**Ring length from current fluctuations.** Let particles hop at random on a ring of $L$ sites, at rate $\Gamma$ to each side, with at most one particle per site. In equilibrium, the net number $Q$ that has crossed a chosen bond after time $t$ averages to zero, but its variance $\langle Q^2\rangle$ grows. The local growth exponent, $d\ln\langle Q^2\rangle/d\ln t$, contains the length of the ring.

At first, crossings are rare and independent, and the exponent is 1. Later, particles recross the bond and partly cancel their earlier passages. The variance then follows the diffusion length, which grows as $\sqrt{\Gamma t}$. Once this length becomes comparable with the ring, circulation around the whole ring takes over and linear growth returns.

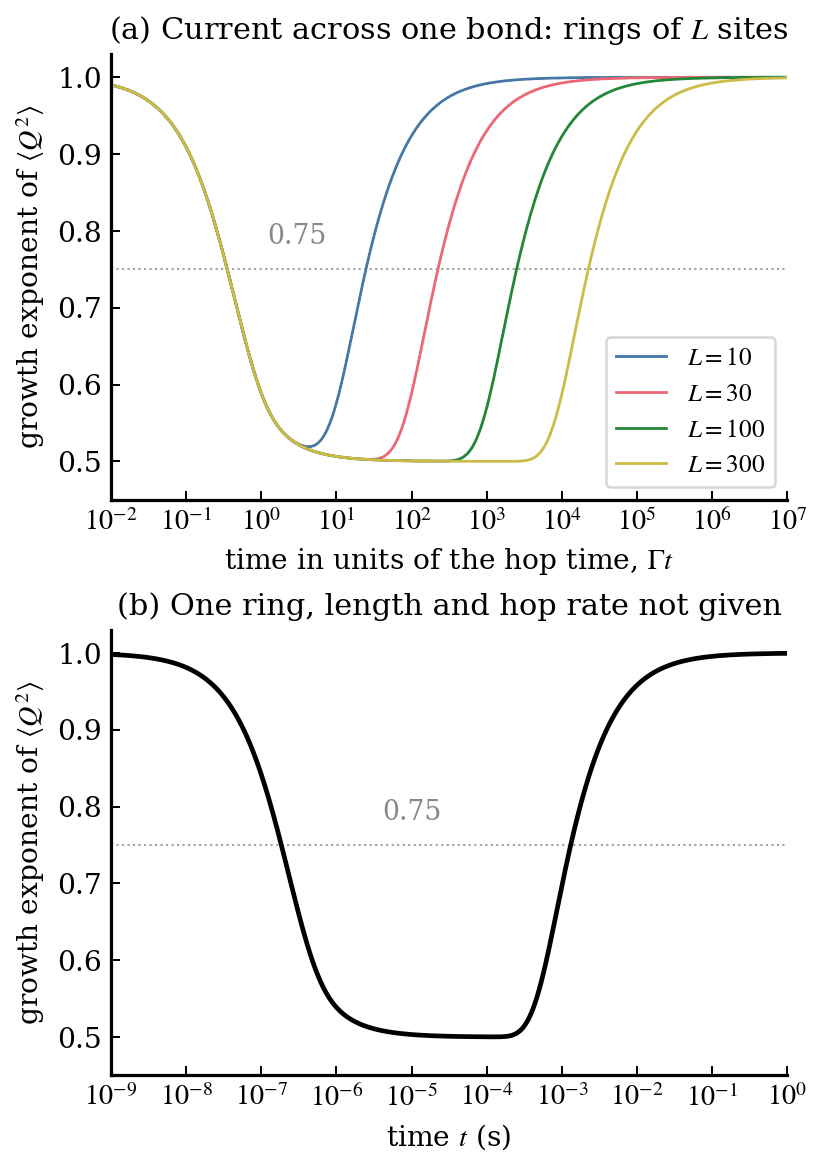

The curves, calculated exactly for this model, cross the dotted line twice. In panel (a) the falling crossing is shared by all four rings, at $\Gamma t\approx0.35$: the bond has not yet sensed the ring's length. The rising crossing moves two decades to the right from $L=10$ to $L=100$, as diffusion requires, and lies at $\Gamma t\approx0.25\,L^2$. The ratio of the two crossing times is therefore

$$\frac{t_\text{rise}}{t_\text{fall}}\approx\frac{0.25\,L^2}{0.35}\approx0.7\,L^2 .$$

The hop rate has dropped out. On a logarithmic axis, changing $\Gamma$ slides the whole curve sideways, while changing $L$ alters the width of the valley.

For the ring in panel (b), the two crossings on the dotted line give a ratio of about $7\times10^3$, so $L\approx\sqrt{7\times10^3/0.7}=100$. With the width explained, the position gives the hop rate: the falling crossing, read in seconds, yields $\Gamma\approx0.35/t_\text{fall}$, about $2\times10^6\ \text{s}^{-1}$.

The number of particles cannot be recovered in this way. It multiplies $\langle Q^2\rangle$ by a factor constant in time, which the logarithmic derivative removes.